\section*{A soft mode coupled to a slow relaxation: weight and width of the central peak}

A soft mode is a lattice vibration whose restoring force decreases as a crystal is cooled towards a structural transition. We couple such a mode to one slowly relaxing variable and derive its fluctuation spectrum. The spectrum separates into two phonon sidebands and a central peak, a line at zero frequency whose weight and width we calculate.

\subsection*{Premises and conventions}

The mode is a zone-boundary tilt of a perovskite lattice, in which neighbouring corner-sharing octahedra rotate in opposite senses. One real amplitude $Q$ describes this pattern. It is mass-weighted, so that the kinetic energy is $\dot Q^2/2$ and a stiffness has the dimension of a squared frequency. We adopt five premises.

\emph{1. Free energy.} The tilt couples linearly to an internal variable $u$ that has no inertia and is scaled to unit stiffness. The free energy is quadratic,
\begin{equation}\label{eq:F}
F=\tfrac12\omega_\infty^2Q^2-\delta\,Qu+\tfrac12u^2-hQ ,
\end{equation}
where $h$ is an external force on the tilt and the coupling constant $\delta>0$ has the dimension of a frequency.

\emph{2. Dynamics.} The tilt has a damping rate $\gamma>0$ and the variable $u$ a relaxation time $\tau>0$. Each is driven by the negative derivative of $F$ and by a random force:
\begin{equation}\label{eq:motion}
\ddot Q+\gamma\dot Q=-\omega_\infty^2Q+\delta\,u+h+\xi ,\qquad
\tau\dot u=-u+\delta\,Q+\eta .
\end{equation}

\emph{3. Thermal noise.} The fluctuations are classical, which presupposes $\hbar\omega_\infty\ll k_BT$. The forces $\xi$ and $\eta$ are independent white noises of zero mean, with the strengths given by the Einstein relation at temperature $T$:
\begin{equation}\label{eq:noise}
\langle\xi(t)\xi(0)\rangle=2\gamma k_BT\,\delta_{\mathrm D}(t),\qquad
\langle\eta(t)\eta(0)\rangle=2\tau k_BT\,\delta_{\mathrm D}(t).
\end{equation}
Here $\delta_{\mathrm D}$ is the Dirac function.

\emph{4. Temperature dependence.} The bare stiffness has the mean-field form $\omega_\infty^2=a(T-T_0)$ with $a>0$. The parameters $a$, $T_0$, $\delta$, $\gamma$ and $\tau$ are constants, and we treat temperatures at which $\omega_\infty>\delta$.

\emph{5. Time scales.} The relaxation is slow, $\omega_\infty\tau\gg1$, and the damping is moderate, $\gamma<\sqrt2\,\omega_\infty$.

All frequencies are angular, and harmonic quantities vary as $e^{-i\omega t}$. At $h=0$ the stationary correlation function $C(t)=\langle Q(t)Q(0)\rangle$ is even in $t$ and defines the spectrum,
\begin{equation}\label{eq:defS}
S(\omega)=\frac1{2\pi}\int_{-\infty}^{\infty}C(t)\,e^{i\omega t}\,dt ,\qquad
C(t)=\int_{-\infty}^{\infty}S(\omega)\,e^{-i\omega t}\,d\omega .
\end{equation}
The weight of a line is its area on the whole $\omega$ axis, so the weights add up to $\langle Q^2\rangle$. Half-width means half-width at half maximum.

\subsection*{Susceptibility and stability}

At frequency $\omega$ the second of Eqs.~\eqref{eq:motion} gives $u=(\delta\,Q+\eta)/(1-i\omega\tau)$. Inserting this in the first gives
\begin{equation}\label{eq:Q}
Q=\chi(\omega)\left[h+\xi+\frac{\delta\,\eta}{1-i\omega\tau}\right],
\end{equation}
where the susceptibility $\chi$, the mean tilt per unit force, obeys
\begin{equation}\label{eq:chi}
\chi^{-1}(\omega)=\omega_\infty^2-\omega^2-i\gamma\omega-\frac{\delta^2}{1-i\omega\tau}.
\end{equation}
For $\omega\tau\to\infty$ the last term vanishes: $u$ cannot follow the motion, and the stiffness is $\omega_\infty^2$. At $\omega=0$ it follows fully and lowers the stiffness to
\begin{equation}\label{eq:wc}
\chi^{-1}(0)=\omega_c^2=\omega_\infty^2-\delta^2=a(T-T_c),\qquad T_c=T_0+\frac{\delta^2}{a}.
\end{equation}
The static response thus diverges at $T_c$, where $\omega_\infty$ still has the finite value $\delta$. The range of premise 4 is $T>T_c$.

To find the free motions we put $s=-i\omega$, so that they vary as $e^{st}$. Then $\chi=(1+s\tau)/P(s)$ with the cubic
\begin{equation}\label{eq:P}
\begin{split}
P(s)&=(s^2+\gamma s+\omega_\infty^2)(1+s\tau)-\delta^2\\
&=\tau s^3+(1+\gamma\tau)s^2+(\gamma+\omega_\infty^2\tau)s+\omega_c^2 .
\end{split}
\end{equation}
By the Routh--Hurwitz criterion, all roots of a cubic with positive coefficients have negative real parts if the product of the two middle coefficients exceeds that of the outer two. The difference of these products is $\gamma+\gamma^2\tau+\gamma\omega_\infty^2\tau^2+\delta^2\tau$, which is positive. For $T>T_c$ every free motion therefore decays, a stationary state exists, and the poles $\omega=is$ of $\chi$ lie in the lower half-plane.

\subsection*{The spectrum and its total weight}

By Eqs.~\eqref{eq:noise} and \eqref{eq:defS}, the noises $\xi$ and $\eta$ have the flat spectra $\gamma k_BT/\pi$ and $\tau k_BT/\pi$. They are independent, so their contributions through Eq.~\eqref{eq:Q} add, each multiplied by the squared modulus of its transfer function:
\begin{equation}\label{eq:S}
S(\omega)=\frac{k_BT}{\pi}\,|\chi(\omega)|^2\,G(\omega),\qquad
G(\omega)=\gamma+\frac{\delta^2\tau}{1+\omega^2\tau^2}.
\end{equation}
Equation~\eqref{eq:chi} gives $\mathrm{Im}\,\chi^{-1}=-\omega G$, and hence $\mathrm{Im}\,\chi=\omega G|\chi|^2$. The spectrum therefore takes the form of the classical fluctuation--dissipation theorem,
\begin{equation}\label{eq:fdt}
S(\omega)=\frac{k_BT}{\pi}\,\frac{\mathrm{Im}\,\chi(\omega)}{\omega}.
\end{equation}
Since $\chi$ is analytic in the upper half-plane and falls off as $\omega^{-2}$, the Kramers--Kronig relation applies. At zero frequency it fixes the total weight:
\begin{equation}\label{eq:sum}
\langle Q^2\rangle=\frac{k_BT}{\pi}\int_{-\infty}^{\infty}\frac{\mathrm{Im}\,\chi(\omega)}{\omega}\,d\omega
=k_BT\,\chi(0)=\frac{k_BT}{\omega_c^2}.
\end{equation}

\subsection*{Dividing the weight among the poles}

For real $\omega$ we have $\chi(-\omega)=\chi(\omega)^*$, so Eq.~\eqref{eq:fdt} becomes $S=k_BT\,[\chi(\omega)-\chi(-\omega)]/(2\pi i\omega)$, which is regular at $\omega=0$. For $t>0$ we close the integral for $C(t)$ clockwise in the lower half-plane. The contour encloses the poles $\omega_j=is_j$ of $\chi(\omega)$, where $s_j$ are the three roots of $P$, and none of the poles of $\chi(-\omega)$. We take the roots to be distinct, as is confirmed below for slow relaxation. Because $ds/d\omega=-i$, the residue of $\chi$ at $\omega_j$ is $i(1+s_j\tau)/P'(s_j)$, and the residue theorem gives
\begin{equation}\label{eq:poles}
C(t)=\sum_j W_j\,e^{s_j|t|},\qquad
W_j=-k_BT\,\frac{1+s_j\tau}{s_jP'(s_j)} .
\end{equation}
A real root $s_0=-\Gamma$ contributes the decay $W_0e^{-\Gamma|t|}$. Its transform by Eq.~\eqref{eq:defS} is
\begin{equation}\label{eq:lor}
S_0(\omega)=\frac{W_0}{\pi}\,\frac{\Gamma}{\omega^2+\Gamma^2},
\end{equation}
a Lorentzian centred on zero frequency, with weight $W_0$ and half-width $\Gamma$. This is the central peak.

\subsection*{Width of the central peak}

We introduce the dimensionless quantities
\begin{equation}\label{eq:scaled}
\epsilon=\frac1{\omega_\infty\tau},\qquad g=\frac{\gamma}{\omega_\infty},\qquad
r=\frac{\delta^2}{\omega_\infty^2},\qquad x=\Gamma\tau .
\end{equation}
The premises state that $\epsilon\ll1$, $g<\sqrt2$ and $0<r<1$. Substituting $s=-x/\tau$ in Eq.~\eqref{eq:P} gives $P=\omega_\infty^2\,p(x)$, with
\begin{equation}\label{eq:p}
p(x)=1-r-xN(x),\qquad N(x)=1+g\epsilon(1-x)-\epsilon^2x(1-x).
\end{equation}
Since $p(0)=1-r$ is positive and $p(1)=-r$ is negative, a real root lies between 0 and 1. It satisfies $x=(1-r)/N(x)$. At $\epsilon=0$ we have $N=1$ and $x=1-r$. Inserting this value in $N$ gives $N=1+g\epsilon r+O(\epsilon^2)$, and with $1-r=\omega_c^2/\omega_\infty^2$ we obtain
\begin{equation}\label{eq:Gamma}
\Gamma=\frac{\omega_c^2}{\omega_\infty^2\tau}\left[1-g\epsilon r+O(\epsilon^2)\right].
\end{equation}
The factor $1-r$ stands outside the bracket and $x$ is bounded, so the relative correction remains of order $\epsilon$ as $T$ approaches $T_c$.

\subsection*{Weight of the central peak}

The chain rule gives $P'(-\Gamma)=\omega_\infty^2\tau M(x)$, where
\begin{equation}\label{eq:M}
M(x)=-\frac{dp}{dx}=1+g\epsilon(1-2x)-\epsilon^2x(2-3x).
\end{equation}
Equation~\eqref{eq:poles} then yields
\begin{equation}\label{eq:W0pole}
W_0=\frac{k_BT}{\omega_\infty^2}\,\frac{1-x}{x\,M(x)} .
\end{equation}
To first order in $\epsilon$ the three factors follow from $x=(1-r)(1-g\epsilon r)$:
\begin{equation}\label{eq:factors}
1-x\simeq r\,[1+g\epsilon(1-r)],\qquad
\frac1x\simeq\frac{1+g\epsilon r}{1-r},\qquad
\frac1M\simeq1+g\epsilon(1-2r).
\end{equation}
The relative corrections add up to $2g\epsilon(1-r)$. With $r/(1-r)=\delta^2/\omega_c^2$ the weight is
\begin{equation}\label{eq:W0}
W_0=\frac{k_BT\,\delta^2}{\omega_c^2\,\omega_\infty^2}\left[1+2g\epsilon(1-r)+O(\epsilon^2)\right].
\end{equation}

\subsection*{The phonon sidebands}

Dividing out the real root leaves $P(s)=\tau(s+\Gamma)(s^2+\gamma_1s+\omega_1^2)$. Comparison of the $s^2$ terms and the constant terms with Eq.~\eqref{eq:P} gives
\begin{equation}\label{eq:pair}
\gamma_1=\gamma+\frac{1-x}{\tau},\qquad \omega_1^2=\frac{\omega_c^2}{x}=\omega_\infty^2N(x).
\end{equation}
As $\epsilon\to0$ these tend to $\gamma$ and $\omega_\infty^2$. Because $g<\sqrt2$, the remaining two roots form a complex-conjugate pair for small $\epsilon$, and the three roots are distinct. The pair carries the part of the total weight \eqref{eq:sum} that the central peak leaves. Using $\omega_c^2=\omega_\infty^2xN$ and Eq.~\eqref{eq:W0pole}, we find
\begin{equation}\label{eq:Wph}
\begin{split}
W_{\mathrm{ph}}=\frac{k_BT}{\omega_c^2}-W_0
&=\frac{k_BT}{\omega_\infty^2}\,\frac{1-g\epsilon x-\epsilon^2(1-x-x^2)}{N(x)M(x)}\\
&=\frac{k_BT}{\omega_\infty^2}\left[1-2g\epsilon r+O(\epsilon^2)\right].
\end{split}
\end{equation}
The factor $1/x$ has cancelled, so this weight stays finite at $T_c$.

The shape of the sidebands follows by letting $\tau\to\infty$ at fixed $\gamma$ and fixed $\omega\neq0$. In this limit $S_0$ vanishes, $G$ tends to $\gamma$, and the last term of Eq.~\eqref{eq:chi} drops out, which reduces Eq.~\eqref{eq:S} to the spectrum of a damped oscillator of frequency $\omega_\infty$. At finite $\tau$, Eq.~\eqref{eq:pair} gives the sideband damping $\gamma_1\simeq\gamma+r/\tau$, which reduces to $\gamma$ for $\gamma\tau\gg r$. Adding the central peak gives the result under premises 1 to 5 and for $\gamma\tau\gg r$, to leading order in $\epsilon$:
\begin{equation}\label{eq:result}
S(\omega)\simeq\frac{W_0}{\pi}\,\frac{\Gamma}{\omega^2+\Gamma^2}
+\frac{k_BT}{\pi}\,\frac{\gamma}{(\omega_\infty^2-\omega^2)^2+\gamma^2\omega^2},
\end{equation}
\begin{equation}\label{eq:leading}
W_0\simeq\frac{k_BT\,\delta^2}{\omega_c^2\,\omega_\infty^2},\qquad
\Gamma\simeq\frac{\omega_c^2}{\omega_\infty^2\tau},\qquad
W_{\mathrm{ph}}\simeq\frac{k_BT}{\omega_\infty^2}.
\end{equation}
Minimising the oscillator's denominator with respect to $\omega^2$ places the sideband maxima at $\pm\omega_p$, with
\begin{equation}\label{eq:wp}
\omega_p=\sqrt{\omega_\infty^2-\gamma^2/2}.
\end{equation}
Premise 5 makes $\omega_p$ real, and $\omega_p$ approaches $\omega_\infty$ for weak damping.

The origin of the two weights appears on completing the square in Eq.~\eqref{eq:F} at $h=0$:
\begin{equation}\label{eq:square}
F=\tfrac12\omega_\infty^2\left(Q-\frac{\delta\,u}{\omega_\infty^2}\right)^2+\tfrac12\,\frac{\omega_c^2}{\omega_\infty^2}\,u^2 .
\end{equation}
By equipartition, the tilt vibrates about the centre $\delta\,u/\omega_\infty^2$ with variance $k_BT/\omega_\infty^2$, which is the sideband weight. The variable $u$ has the reduced stiffness $\omega_c^2/\omega_\infty^2$ and hence the variance $k_BT\omega_\infty^2/\omega_c^2$. Multiplying this by $\delta^2/\omega_\infty^4$ gives the variance of the centre, which equals $W_0$ in Eq.~\eqref{eq:leading}. The central peak is thus the spectrum of the slowly wandering position about which the octahedra vibrate.

\subsection*{Approach to the transition}

Inserting premise 4 and Eq.~\eqref{eq:wc} in Eq.~\eqref{eq:leading} gives
\begin{equation}\label{eq:temp}
\frac{W_0}{\langle Q^2\rangle}\simeq r=\frac{T_c-T_0}{T-T_0},\qquad
\frac{W_0}{W_{\mathrm{ph}}}\simeq\frac{T_c-T_0}{T-T_c},\qquad
\Gamma\simeq\frac1\tau\,\frac{T-T_c}{T-T_0}.
\end{equation}
The central peak and the sidebands have equal weights at $T=T_c+\delta^2/a$, and closer to $T_c$ the central peak carries the larger part. As $T\to T_c$, its weight diverges as $(T-T_c)^{-1}$ and its half-width vanishes as $T-T_c$. Its height $W_0/(\pi\Gamma)\simeq k_BT\delta^2\tau/(\pi\omega_c^4)$ therefore grows as $(T-T_c)^{-2}$. The sidebands stop at the finite frequency $\sqrt{\delta^2-\gamma^2/2}$. Since $\omega_\infty>\delta$, premise 5 holds at every $T>T_c$ provided that $\delta\,\tau\gg1$ and $\gamma<\sqrt2\,\delta$.

\subsection*{Numerical illustration}

Consider a model perovskite memory oxide with a zone-boundary tilt transition. We assume $T_c$ = 186 K, $a$ = 0.1 ps$^{-2}$\,K$^{-1}$, $\delta$ = 1 ps$^{-1}$, $\gamma$ = 0.4 ps$^{-1}$ and $\tau$ = 100 ps, so the results below are those of the model. Equation~\eqref{eq:wc} gives $T_0$ = 176 K. Premise 5 is met, with $\delta\,\tau$ = 100 and $\gamma/\delta$ = 0.40. The condition $\gamma\tau\gg r$ holds because $\gamma\tau$ = 40 and $r<1$. Premise 3 is met as well, since $\hbar\omega_\infty/k_BT$ has its largest tabulated value, 0.076, at 226 K. Equations~\eqref{eq:wc}, \eqref{eq:leading} and \eqref{eq:wp} give the following values.

\begin{center}
\begin{tabular}{cccccc}
\hline
$T$ (K) & $\omega_c$ (ps$^{-1}$) & $\omega_\infty$ (ps$^{-1}$) & $\omega_p$ (ps$^{-1}$) & $W_0/\langle Q^2\rangle$ & $\Gamma$ (ns$^{-1}$)\\
\hline
226 & 2 & 2.24 & 2.22 & 0.200 & 8\\
196 & 1 & 1.41 & 1.39 & 0.500 & 5\\
188 & 0.447 & 1.10 & 1.06 & 0.833 & 1.67\\
186.5 & 0.224 & 1.02 & 0.985 & 0.952 & 0.476\\
\hline
\end{tabular}
\end{center}

The row at 188 K, where $\omega_\infty\tau$ = 110, can be compared with a numerical solution of $p(x)=0$. The root gives $\Gamma$ = 1.662 ns$^{-1}$, which is 0.276\,\% below the leading-order value; the correction term of Eq.~\eqref{eq:Gamma} predicts 0.278\,\%. The weight from Eq.~\eqref{eq:W0pole} is 0.111\,\% above the leading-order value, and Eq.~\eqref{eq:W0} predicts 0.111\,\%. The full spectrum \eqref{eq:S} has its sideband maximum at 1.057 ps$^{-1}$, against 1.058 ps$^{-1}$ from Eq.~\eqref{eq:wp}.

On cooling from 226 K to 186.5 K, the weight of the central peak grows by a factor of 314 and its half-width shrinks by a factor of 16.8. Over the same interval the sideband frequency falls by a factor of 2.25, on its way to the limit of 0.959 ps$^{-1}$ at $T_c$.

The central peak rises and narrows sharply on cooling, while the sideband moves only as far as this limit, marked by the vertical line in the figure. The curves are the full spectrum \eqref{eq:S}, divided by $k_BT$, at the four tabulated temperatures, with $\delta$ = 1 ps$^{-1}$, $\gamma$ = 0.4 ps$^{-1}$ and $\tau$ = 100 ps held fixed. On the logarithmic axes the central peak appears as a plateau that ends near $\omega=\Gamma$, and its height grows as $(T-T_c)^{-2}$.

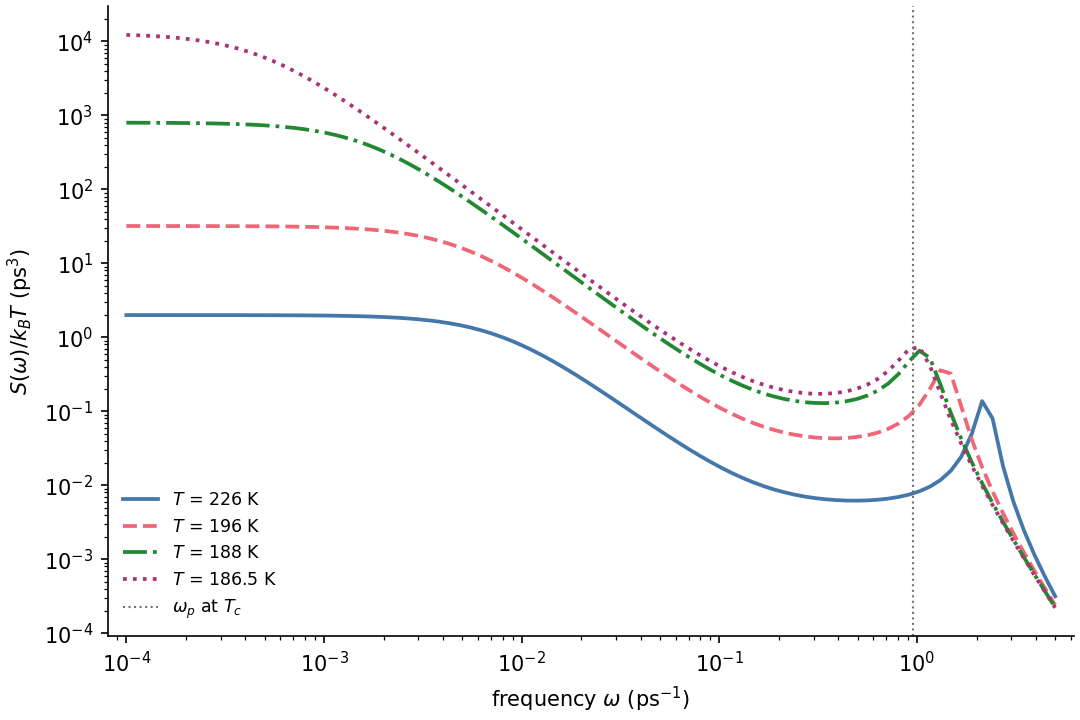

